\section*{Margin comments on the purge-gas demand of a narrow curtain}

\paragraph{The statement.}
In spatial atomic layer deposition a curtain of purge gas separates two precursor zones. The gas leaves a slot in the coating head at pressure $p_1$ and flows through the gap between head and web to an exhaust at pressure $p_2$. For steady, isothermal, laminar flow of an ideal gas through a thin gap of height $h$ and length $w$ between walls at rest, the molar flow per unit width is
\begin{equation}\label{eq:result}
n_0=\frac{h^3\,(p_1^2-p_2^2)}{24\,\mu RT\,w},
\end{equation}
where $\mu$ is the shear viscosity, $R$ the molar gas constant and $T$ the absolute temperature. Doubling the gap at unchanged end pressures therefore takes eight times the gas. The comments below supply the premises and steps behind each phrase of this statement.

\paragraph{At ``gap'': geometry and signs.}
Call the flat part of the head between slot and exhaust a \emph{land}. The coordinate $x$ runs along it from the slot edge, $x=0$, to the exhaust edge, $x=w$. The coordinate $y$ runs from the web, $y=0$, to the head, $y=h$. The velocity components along them are $u$ and $v$. The flow neither depends on the third coordinate nor has a component along it, and the curtain has width $b$ in that direction.

Flows count as positive from slot to exhaust. The pressures $p_1>p_2>0$ are absolute pressures at the two ends of the land, and $\Delta p=p_1-p_2$. The web slides along $x$ with velocity $U$; we write $n$ for the molar flow per width at general $U$ and $n_0$ for its value at $U=0$. A complete curtain has two equal lands, one on each side of the slot, with the same exhaust pressure. Equation~\eqref{eq:result} refers to one of them.

\paragraph{At ``ideal gas'': the premises.}
The derivation uses the following.
\begin{enumerate}
\item The gas is a Newtonian continuum in steady laminar flow without body forces. It neither slips along the walls nor passes through them.
\item It is an ideal gas of molar mass $M$ at the uniform temperature $T$ of the walls. Its molar concentration is $c=p/(RT)$ and its mass density is $\rho=Mc$.
\item The shear viscosity $\mu$ and the bulk viscosity $\mu_b$ do not depend on pressure.
\item Head and web are flat and parallel, and $h$ is prescribed independently of the gas pressure.
\item The flow is taken in the thin-gap limit defined in the next comment.
\end{enumerate}

\paragraph{At ``thin'': which terms are dropped.}
Under the first three premises, conservation of matter and the Navier--Stokes equations read
\begin{align}
\partial_x(cu)+\partial_y(cv)&=0,\label{eq:cont}\\
\rho\,(u\,\partial_xu+v\,\partial_yu)&=-\partial_xp+\mu\nabla^2u+\mu'\partial_x\Theta,\label{eq:nsx}\\
\rho\,(u\,\partial_xv+v\,\partial_yv)&=-\partial_yp+\mu\nabla^2v+\mu'\partial_y\Theta,\label{eq:nsy}
\end{align}
with $\Theta=\partial_xu+\partial_yv$ and $\mu'=\mu_b+\mu/3$. Let the fields vary on the length $w$ along the gap and on the length $h$ across it. With a typical speed $u_0$ and density $\rho_0$, define
\begin{equation}\label{eq:groups}
\varepsilon=\frac{h}{w},\qquad \mathrm{Re}=\frac{\rho_0u_0h}{\mu}.
\end{equation}
Equation~\eqref{eq:cont} makes $v$ at most of order $\varepsilon u_0$. In Eq.~\eqref{eq:nsx} the term $\mu\,\partial_y^2u$ is of order $\mu u_0/h^2$. Relative to it, the other viscous terms are of order $\varepsilon^2$, and the inertia terms, of order $\rho_0u_0^2/w$, have the relative size $\varepsilon\,\mathrm{Re}$. The pressure gradient must balance the leading viscous term, so the pressure changes along the land by an amount of order $\mu u_0w/h^2$.

In Eq.~\eqref{eq:nsy} the leading viscous terms are of order $\mu\varepsilon u_0/h^2$ and the inertia terms of order $\rho_0\varepsilon u_0^2/w$. Multiplied by $h$, they give the pressure change across the gap. Relative to the change along the land, their contributions are of order $\varepsilon^2$ and $\varepsilon^3\,\mathrm{Re}$.

The thin-gap limit is $\varepsilon\to0$ and $\varepsilon\,\mathrm{Re}\to0$ at fixed $\mu'/\mu$. It is a premise additional to laminar flow, and it leaves
\begin{equation}\label{eq:lub}
p=p(x),\qquad \mu\,\partial_y^2u=\frac{dp}{dx}.
\end{equation}
Constant density was not assumed in reaching these equations.

\paragraph{At ``$h^3$'': the velocity profile.}
The right side of the second equation in \eqref{eq:lub} does not depend on $y$. Integrating twice, and fixing the two constants by $u=U$ at $y=0$ and $u=0$ at $y=h$, gives
\begin{equation}\label{eq:profile}
u=U\Bigl(1-\frac{y}{h}\Bigr)-\frac{y(h-y)}{2\mu}\,\frac{dp}{dx}.
\end{equation}
Since $\int_0^h y(h-y)\,dy=h^3/6$, the volume flow per width is
\begin{equation}\label{eq:q}
q=\int_0^h u\,dy=\frac{Uh}{2}-\frac{h^3}{12\mu}\,\frac{dp}{dx}.
\end{equation}
For $U=0$ the mean speed $\bar u=q/h$ is proportional to $h^2$ at a given pressure gradient. Two powers of $h$ thus come from the speed and the third from the cross-section. The speed at midgap is then $3\bar u/2$.

\paragraph{At ``molar flow'': what stays constant along the land.}
Integrate Eq.~\eqref{eq:cont} from $y=0$ to $y=h$. The second term gives the difference of $cv$ between the walls, which vanishes because they are impermeable. In the first term the derivative can be taken outside the integral because $h$ is constant, and $c$ can be taken outside because neither $p$ nor $T$ depends on $y$. Hence $d(cq)/dx=0$, and
\begin{equation}\label{eq:n}
n=cq=\frac{p}{RT}\left(\frac{Uh}{2}-\frac{h^3}{12\mu}\,\frac{dp}{dx}\right)
\end{equation}
has the same value at every $x$. For $n>0$ the volume flow $q=nRT/p$ grows as the pressure falls, so a demand quoted as a volume flow needs a stated reference pressure and temperature.

\paragraph{At ``$p_1^2-p_2^2$'': the squares and the factor 24.}
Set $U=0$ in Eq.~\eqref{eq:n} and use $p\,dp/dx=\tfrac12\,d(p^2)/dx$:
\begin{equation}\label{eq:psq}
\frac{d(p^2)}{dx}=-\frac{24\,\mu RT\,n_0}{h^3}.
\end{equation}
The 24 is the 12 of Eq.~\eqref{eq:q} times the 2 of this derivative. The right side is constant, so integration from $0$ to $w$ gives $p_2^2-p_1^2=-24\mu RTn_0w/h^3$. Solving for $n_0$ proves Eq.~\eqref{eq:result}. Stopping the integration at $x$ and eliminating $n_0$ gives
\begin{equation}\label{eq:px}
p(x)=\left[p_1^2-(p_1^2-p_2^2)\,\frac{x}{w}\right]^{1/2},
\end{equation}
a pressure profile that contains neither $h$ nor $\mu$.

With $p_m=(p_1+p_2)/2$, the difference of squares is $2p_m\Delta p$, and
\begin{equation}\label{eq:mean}
n_0=\frac{p_m}{RT}\;\frac{h^3\Delta p}{12\,\mu w}.
\end{equation}
The second factor is the volume flow that Eq.~\eqref{eq:q} gives for a fluid of constant density, for which the pressure gradient is uniform. Compressibility therefore enters through the instruction to evaluate the concentration at the arithmetic mean of the end pressures. The flow $n_0$ exceeds an estimate made with the exhaust concentration by the factor $p_m/p_2=1+\Delta p/(2p_2)$.

\paragraph{At ``steady'': the gas still accelerates.}
For $U=0$, Eqs.~\eqref{eq:profile} and \eqref{eq:n} combine to
\begin{equation}\label{eq:flux}
cu=\frac{6n_0\,y(h-y)}{h^3},\qquad \bar u=\frac{n_0RT}{ph}.
\end{equation}
The flux $cu$ does not depend on $x$. Equation~\eqref{eq:cont} then makes $cv$ independent of $y$, and the wall condition makes it zero. The gas moves along straight lines and speeds up as it expands.

The dropped inertia term can now be evaluated on this solution. It equals $\partial_x(\rho u^2)$, and Eq.~\eqref{eq:flux} gives $\int_0^h\rho u^2\,dy=6Mn_0^2RT/(5hp)$. Differentiating with respect to $x$ and dividing by the retained pressure term, $-h\,dp/dx$, gives the ratio
\begin{equation}\label{eq:gamma}
\Gamma=\frac{6Mn_0^2RT}{5h^2p^2}=\frac{6}{5}\,\frac{M\bar u^2}{RT}.
\end{equation}
It is largest at the exhaust edge, where $\bar u$ takes the value $\bar u_2=n_0RT/(p_2h)$.

For the scales in Eq.~\eqref{eq:groups} choose the density and mean speed at the point where $p=p_m$. Then $u_0=h^2\Delta p/(12\mu w)$ and $\rho_0u_0h=Mn_0$, so that
\begin{equation}\label{eq:re}
\mathrm{Re}=\frac{Mn_0}{\mu},\qquad \frac{\rho_0u_0^2}{\Delta p}=\frac{\varepsilon\,\mathrm{Re}}{12}.
\end{equation}
At fixed end pressures both $\Gamma$ and $\varepsilon\,\mathrm{Re}$ grow as $h^4$. Doubling the gap multiplies them by 16, so the wider gap is the stricter test of the thin-gap premise.

\paragraph{At ``isothermal'': expansion against friction.}
The second premise can be checked by computing the temperature departure $\theta$ that the isothermal flow would produce. Take $U=0$, a constant thermal conductivity $k$, and $\theta=0$ at both walls. In the energy equation, convection of heat is of order $\varepsilon\,\mathrm{Re}\,\mu c_p/k$ relative to conduction across the gap, where $c_p$ is the isobaric heat capacity per mass. The thin-gap limit at fixed $\mu c_p/k$ leaves, for an ideal gas,
\begin{equation}\label{eq:energy}
k\,\partial_y^2\theta+u\,\frac{dp}{dx}+\mu\,(\partial_yu)^2=0.
\end{equation}
The second term is cooling by expansion and the third is viscous heating. By Eq.~\eqref{eq:lub} their sum is $\mu\,\partial_y^2(u^2/2)$. Since $u$ and $\theta$ both vanish at the walls, two integrations give
\begin{equation}\label{eq:theta}
\theta=-\frac{\mu u^2}{2k},\qquad |\theta|_{\max}=\frac{9\mu\bar u_2^2}{8k}.
\end{equation}
The gradient $\partial_y\theta=-\mu u\,\partial_yu/k$ vanishes at the walls, so heating and cooling cancel over each cross-section. The isothermal premise is consistent when $|\theta|_{\max}\ll T$.

\paragraph{At ``eight times'': what is held fixed.}
Replace $h$ by $2h$, keeping the gas, $T$, $w$ and $p_2$ unchanged. Equation~\eqref{eq:result} is then one relation between the new flow and the new curtain pressure, and a further condition is needed to fix both.
\begin{enumerate}
\item If $p_1$ is held, $n_0$ is multiplied by $2^3=8$ and $\bar u_2$ by 4. The pressure factor cancels from the ratio, so the factor eight holds for any $p_1/p_2$ within the premises.
\item If the exit speed $\bar u_2$ is held, $n_0=p_2h\bar u_2/(RT)$ is multiplied by 2, and $p_1^2-p_2^2$ falls to $1/4$ of its value.
\item If the supply $n_0$ is held, $p_1^2-p_2^2$ falls to $1/8$ of its value and $\bar u_2$ to $1/2$.
\end{enumerate}
In each case, if the flow is multiplied by $f$, the new curtain pressure is
\begin{equation}\label{eq:newp}
p_1^{\mathrm{new}}=\left[p_2^2+\frac{f}{8}\,(p_1^2-p_2^2)\right]^{1/2}.
\end{equation}
Eight times the gas is thus the cost of maintaining the curtain pressure.

\paragraph{At ``walls at rest'': letting the web move.}
Keep $U$ in Eq.~\eqref{eq:n} and average that equation over the land. The left side is constant, and the last term integrates as before:
\begin{equation}\label{eq:moving}
n=n_0+\frac{Uh}{2RT}\,\langle p\rangle,\qquad \langle p\rangle=\frac1w\int_0^wp\,dx.
\end{equation}
The profile $p(x)$ now differs from Eq.~\eqref{eq:px}, but its average can be bounded. Equation~\eqref{eq:n} gives $dp/dx$ as a smooth function of $p$ for $p>0$. If $dp/dx$ vanished anywhere, the uniqueness theorem for ordinary differential equations would make $p$ constant, contradicting $p_1>p_2$. The pressure therefore falls monotonically, and $p_2<\langle p\rangle<p_1$.

Let the web have speed $U_w$. It moves away from the slot under one land, where $U=+U_w$, and toward the slot under the other, where $U=-U_w$. Label the two by $+$ and $-$. On the second land the web drags gas against the purge flow. Dividing Eq.~\eqref{eq:n} by $p$ and integrating over that land gives
\begin{equation}\label{eq:stall}
n_-RT\int_0^w\frac{dx}{p}=\frac{h^3}{12\mu}\,(\Delta p-\Delta p_0),\qquad \Delta p_0=\frac{6\mu U_ww}{h^2}.
\end{equation}
The integral is positive, so the net flow there runs toward the exhaust when $\Delta p>\Delta p_0$ and toward the slot when $\Delta p<\Delta p_0$.

The slot supplies the sum $N=n_++n_-$ per unit width. By Eq.~\eqref{eq:moving},
\begin{equation}\label{eq:sum}
N=2n_0+\frac{U_wh}{2RT}\,\bigl(\langle p\rangle_+-\langle p\rangle_-\bigr).
\end{equation}
Both averages lie between $p_2$ and $p_1$, so they differ by less than $\Delta p$. Dividing by $2n_0$ gives
\begin{equation}\label{eq:bound}
\left|\frac{N}{2n_0}-1\right|\le\Lambda,\qquad \Lambda=\frac{6\mu U_ww}{h^2(p_1+p_2)}=\frac{\Delta p_0}{p_1+p_2}.
\end{equation}
Doubling the gap divides $\Lambda$ by 4. With $\Lambda<1$ evaluated at the narrower gap, and with end pressures and web speed held, it follows that
\begin{equation}\label{eq:ratio}
8\,\frac{1-\Lambda/4}{1+\Lambda}\le\frac{N(2h)}{N(h)}\le8\,\frac{1+\Lambda/4}{1-\Lambda}.
\end{equation}

\paragraph{In numbers: a web whose gap grows from 0.1 to 0.2 mm.}
Take a curtain of width $b=0.5$~m with two lands of length $w=20$~mm, at $T=400$~K. The exhaust pressure is $p_2=100$~kPa and the curtain pressure is $\Delta p=200$~Pa above it. The purge gas is a model gas with the assumed parameters $\mu=2 \times 10^{-5}$~Pa\,s, $M=0.028$~kg/mol and $k=0.03$~W/(m\,K), and the results are those of this model. Volume flows refer to $T_s=273.15$~K and $p_s=101.325$~kPa, so that with the web at rest the whole curtain takes $Q_s=2bn_0RT_s/p_s$. Equations~\eqref{eq:result} and \eqref{eq:flux}--\eqref{eq:theta} give the following values.

\begin{center}
\begin{tabular}{lcc}
\hline
Gap $h$ (mm) & $0.1$ & $0.2$\\
\hline
$n_0$ (mol\,m$^{-1}$\,s$^{-1}$) & $0.00125$ & $0.0100$\\
$Q_s$ (cm$^3$/s) & $28.1$ & $225$\\
$\bar u_2$ (m/s) & $0.417$ & $1.67$\\
$\varepsilon$ & $0.0050$ & $0.010$\\
$\varepsilon\,\mathrm{Re}$ & $0.0088$ & $0.14$\\
$\Gamma$ at the exhaust edge & $1.8 \times 10^{-6}$ & $2.8 \times 10^{-5}$\\
$|\theta|_{\max}$ (K) & $1.3 \times 10^{-4}$ & $0.0021$\\
\hline
\end{tabular}
\end{center}

The quantities $\varepsilon$, $\varepsilon\,\mathrm{Re}$, $\Gamma$ and $|\theta|_{\max}/T$ are small compared with one at both gaps. At the wider gap the inertial pressure scale $\rho_0u_0^2$ is $1.2$\,\% of $\Delta p$. By Eq.~\eqref{eq:mean}, the flow at either gap exceeds the estimate made with the exhaust concentration by $0.10$\,\%.

If the web runs at $U_w=0.2$~m/s, the threshold $\Delta p_0$ is $48$~Pa at the narrower gap and $12$~Pa at the wider. Both are below $\Delta p$, so the net flow runs toward the exhaust under both lands. At the narrower gap $\Lambda=2.4 \times 10^{-4}$, and Eq.~\eqref{eq:ratio} confines the ratio of the two demands to the range from $7.9976$ to $8.0024$.

For the web at rest, Eq.~\eqref{eq:newp} gives the outcome of widening the gap under each of the three conditions. With the supply left at $28.1$~cm$^3$/s, the overpressure of the curtain falls to $25.0$~Pa. Holding the exit speed takes $56.2$~cm$^3$/s and leaves an overpressure of $50.0$~Pa. Holding the overpressure at $200$~Pa takes $225$~cm$^3$/s, eight times the original supply.

The purge demand $Q_s$ is plotted against the gap for the three conditions, each starting from $h=0.1$~mm and $\Delta p=200$~Pa, with the web at rest and the gas, $T$, $b$, $w$ and $p_2$ unchanged. It grows as $h^3$ when the curtain pressure is held and only in proportion to $h$ when the exit speed is held. Along the two lower lines the saving in gas comes with an overpressure that falls as the gap widens.

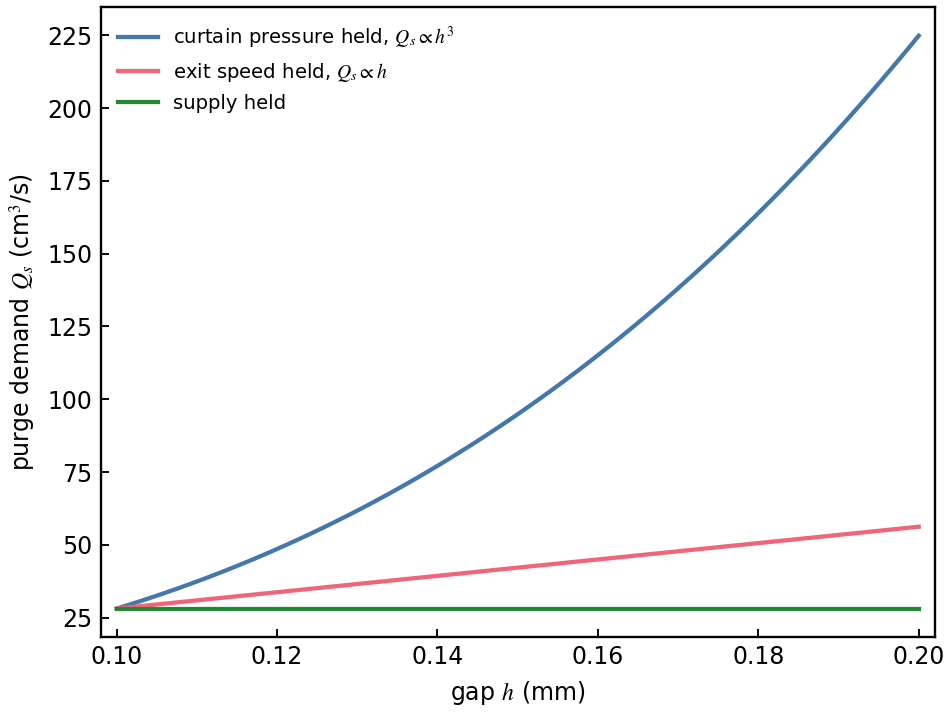

